\section{How a small rate change moves a developed resist edge}

Developer dissolves resist at a local rate $R(\mathbf{x})>0$, and the rate is then changed slightly to $R+\delta R$. This guide derives the resulting edge displacement at fixed development time. At each \textbf{Predict} prompt, write down your answer before reading on.

\subsection{Premises and conventions}

\begin{enumerate}
\item The dissolution front moves along its own normal with speed $R(\mathbf{x})$. The rate depends on position, but not on time or on the direction of the front.
\item Development starts at time zero on a fixed surface $S$, which the perturbation does not move.
\item The changed rate is $R_\varepsilon=R+\varepsilon r(\mathbf{x})$, so that $\delta R=\varepsilon r$. The arrival time $T(\mathbf{x};\varepsilon)$ of the front is twice continuously differentiable in position and $\varepsilon$, near $\varepsilon=0$ and near the development path considered.
\end{enumerate}

The unit normal $\mathbf{n}$ points from dissolved to undissolved resist. A positive edge displacement therefore means that more resist is removed. Write $T_0=T(\mathbf{x};0)$ and $T_1=\partial T/\partial\varepsilon$ at $\varepsilon=0$.

\subsection{From front speed to arrival time}

During $dt$ the front advances by $R_\varepsilon\,dt$ along its normal, which is parallel to $\nabla T$. The arrival time increases by $|\nabla T|R_\varepsilon\,dt$ over this step, and this increase must equal $dt$. Hence
\begin{equation}
|\nabla T|^2=\frac{1}{R_\varepsilon^2},\qquad T=0\ \mathrm{on}\ S.
\label{eikonal}
\end{equation}
At $\varepsilon=0$ this gives
\begin{equation}
\nabla T_0=\frac{\mathbf{n}}{R}.
\label{gradient}
\end{equation}
The unperturbed development path follows $\mathbf{n}$. With arc length $s$ measured from $S$, it obeys $d\mathbf{x}/ds=\mathbf{n}$.

\textbf{Predict.} The perturbation can also bend the path. Does the first-order arrival time require the new path?

\subsection{The first-order arrival time}

Differentiate equation (\ref{eikonal}) with respect to $\varepsilon$ at fixed position, then set $\varepsilon=0$:
\begin{equation}
2\nabla T_0\cdot\nabla T_1=-\frac{2r}{R^3}.
\end{equation}
Insert equation (\ref{gradient}) and multiply by $R/2$:
\begin{equation}
\mathbf{n}\cdot\nabla T_1=-\frac{r}{R^2}.
\end{equation}
The left side is the derivative $dT_1/ds$ along the unperturbed path. The new path is not needed at this order.

\textbf{Predict.} What fixes the constant when you integrate?

The starting surface does. There $T=0$ for every $\varepsilon$, so $T_1=0$ at $s=0$. Integration to a point at path length $\ell$, followed by multiplication by $\varepsilon$, gives
\begin{equation}
\delta T=-\int_0^\ell\frac{\delta R}{R^2}\,ds.
\label{time}
\end{equation}
The minus sign says that a rate increase along the path makes the front arrive earlier.

\subsection{From time to edge position}

Let development stop at $t_d$. The unperturbed edge contains a point $\mathbf{x}_e$ with $T_0(\mathbf{x}_e)=t_d$, normal $\mathbf{n}_e$ and rate $R_e$.

\textbf{Predict.} If the front reaches $\mathbf{x}_e$ early by a short time, which rate converts that time into distance: an average over the path, or the rate at the edge?

Look for the new edge at $\mathbf{x}_e+q(\varepsilon)\mathbf{n}_e$, with $q(0)=0$. It satisfies
\begin{equation}
T(\mathbf{x}_e+q\,\mathbf{n}_e;\varepsilon)=t_d.
\end{equation}
The derivative of the left side with respect to $q$ is $1/R_e\neq0$ at $\varepsilon=0$, so the implicit function theorem supplies a differentiable $q(\varepsilon)$. Differentiation at $\varepsilon=0$ gives
\begin{equation}
\frac{q'(0)}{R_e}+T_1(\mathbf{x}_e)=0.
\end{equation}
With $\delta n=\varepsilon q'(0)$ and equation (\ref{time}), the normal displacement is
\begin{equation}
\delta n=-R_e\,\delta T=R_e\int_0^\ell\frac{\delta R}{R^2}\,ds.
\label{edge}
\end{equation}
The rate at the edge does the conversion. The rates along the whole path determine the time gained.

If displacement is measured along another unit vector $\mathbf{u}$ with $\mathbf{u}\cdot\mathbf{n}_e\neq0$, the same differentiation has $\mathbf{u}\cdot\mathbf{n}_e/R_e$ in place of $1/R_e$. Therefore
\begin{equation}
\delta u=\frac{\delta n}{\mathbf{u}\cdot\mathbf{n}_e}.
\label{direction}
\end{equation}

\subsection{A curved path you can solve}

Let $z$ be depth below a flat resist top and let $x$ point toward the darker side of an exposed space. Take
\begin{equation}
R(x)=R_0e^{-x/\lambda},\qquad 0\leq z<\frac{\pi\lambda}{2},
\end{equation}
with development starting at $z=0$ and all development paths confined to this layer.

\textbf{Predict.} The front starts out moving straight down. Which way does its path turn?

Try the arrival time
\begin{equation}
T_0=\frac{\lambda}{R_0}e^{x/\lambda}\sin\frac{z}{\lambda}.
\label{arrival}
\end{equation}
It vanishes at $z=0$, and its gradient is
\begin{equation}
\nabla T_0=\frac{1}{R(x)}\left(\sin\frac{z}{\lambda},\,\cos\frac{z}{\lambda}\right).
\end{equation}
The vector in parentheses has unit length, so the eikonal equation holds. Along any path in the layer from the top to a point $P$, the travel time obeys
\begin{equation}
\int\frac{ds}{R}=\int|\nabla T_0|\,ds\geq\int\nabla T_0\cdot d\mathbf{x}=T_0(P),
\end{equation}
with equality on a path that follows $\mathbf{n}$. Equation (\ref{arrival}) is therefore the first arrival time.

The path slope is $dx/dz=n_x/n_z=\tan(z/\lambda)$. A path starting at $x_0$ is thus
\begin{equation}
x=x_0-\lambda\ln\cos\frac{z}{\lambda},
\end{equation}
which turns toward the darker side. On it,
\begin{equation}
R=R(x_0)\cos\frac{z}{\lambda},\qquad ds=\frac{dz}{\cos(z/\lambda)}.
\label{path}
\end{equation}

Now test equation (\ref{time}) with a perturbation that varies along the path. Change $\lambda$ by $\delta\lambda$ at fixed $R_0$, so that $\delta R=R\,x\,\delta\lambda/\lambda^2$. With $v=z/\lambda$ along the path and $\theta$ its value at the end point $(x,z)$, integration by parts gives
\begin{equation}
\int_0^\ell\frac{\delta R}{R^2}ds
=\frac{\delta\lambda}{R(x_0)}\int_0^\theta\frac{x_0/\lambda-\ln\cos v}{\cos^2v}\,dv
=\frac{\delta\lambda}{R(x_0)}\left[\left(\frac{x}{\lambda}-1\right)\tan\theta+\theta\right].
\end{equation}
Since $R(x_0)=R(x)/\cos\theta$, equation (\ref{time}) becomes
\begin{equation}
\delta T=\frac{\delta\lambda}{R(x)}\left[\left(1-\frac{x}{\lambda}\right)\sin\theta-\theta\cos\theta\right].
\end{equation}
Direct differentiation of equation (\ref{arrival}) with respect to $\lambda$ gives the same expression.

\subsection{Illustration: a 1\% dose error at 248 nm}

Consider a model resist exposed at 248 nm. Near the edge its dose is $E=E_0e^{-x/L}$, independent of depth, with an assumed decay length $L=$ 80 nm. Its rate is $R=R_0(E/E_0)^\gamma$, with assumed values $\gamma=$ 4 and $R_0=$ 5 nm/s. This is the rate law just solved, with
\begin{equation}
\lambda=\frac{L}{\gamma},
\end{equation}
which equals 20 nm. Development lasts 60 s, and we follow the edge at depth $z_e=$ 20 nm. This depth lies inside the layer limit $\pi\lambda/2=$ 31.4 nm.

Let the dose be too high everywhere by the fraction $\eta$, here 1\%. To first order, $\delta R=\gamma\eta R$.

\textbf{Predict.} Will a larger $\gamma$ increase the horizontal edge shift at this depth?

Use equation (\ref{path}) in the path integral:
\begin{equation}
\int_0^\ell\frac{\delta R}{R^2}ds
=\frac{\gamma\eta}{R(x_0)}\int_0^{z_e}\frac{dz}{\cos^2(z/\lambda)}
=\frac{\gamma\eta\lambda}{R(x_0)}\tan\frac{z_e}{\lambda}.
\end{equation}
Multiplication by $R_e=R(x_0)\cos(z_e/\lambda)$ gives the normal displacement. Division by $n_x=\sin(z_e/\lambda)$, according to equation (\ref{direction}), gives the horizontal one:
\begin{equation}
\delta n=\eta L\sin\frac{z_e}{\lambda},\qquad \delta x=\eta L.
\end{equation}
The exponent $\gamma$ cancels from $\delta x$: it raises the fractional rate change and shortens $\lambda$ by the same factor.

For the numbers, setting $T_0=t_d$ in equation (\ref{arrival}) puts the unperturbed edge at $x_e=$ 57.6 nm, where $R_e=$ 0.280 nm/s. The path to it starts at $x_0=$ 45.3 nm. The overdose brings the front to this point 2.40 s earlier, so
\begin{equation}
\delta n=R_e\,|\delta T|
\end{equation}
is 0.673 nm, and the horizontal shift is 0.800 nm toward the darker side.

The full dose change multiplies $R$ by $(1+\eta)^\gamma$. Equation (\ref{arrival}) then gives a horizontal shift $L\ln(1+\eta)=$ 0.796 nm, whose first-order term is $\eta L$.

The overdose moves the edge toward the darker side by the same horizontal distance at every depth, and the development path curves toward that side as it descends. The plot shows horizontal position against depth for the edges after 60 s at the nominal dose and at a dose 10% too high, an error enlarged to make the shift visible, together with the unperturbed path that meets the nominal edge at $z_e=$ 20 nm. The model parameters are held at $L=$ 80 nm, $\gamma=$ 4 and $R_0=$ 5 nm/s.

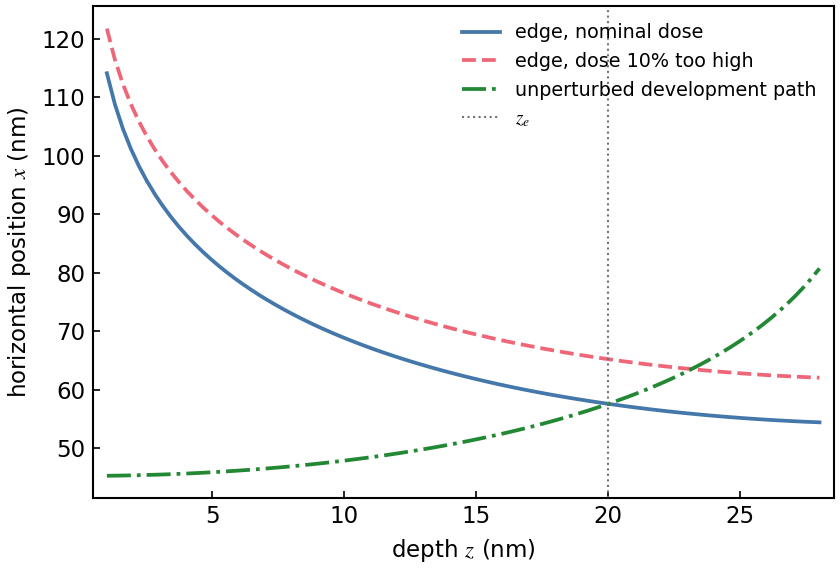

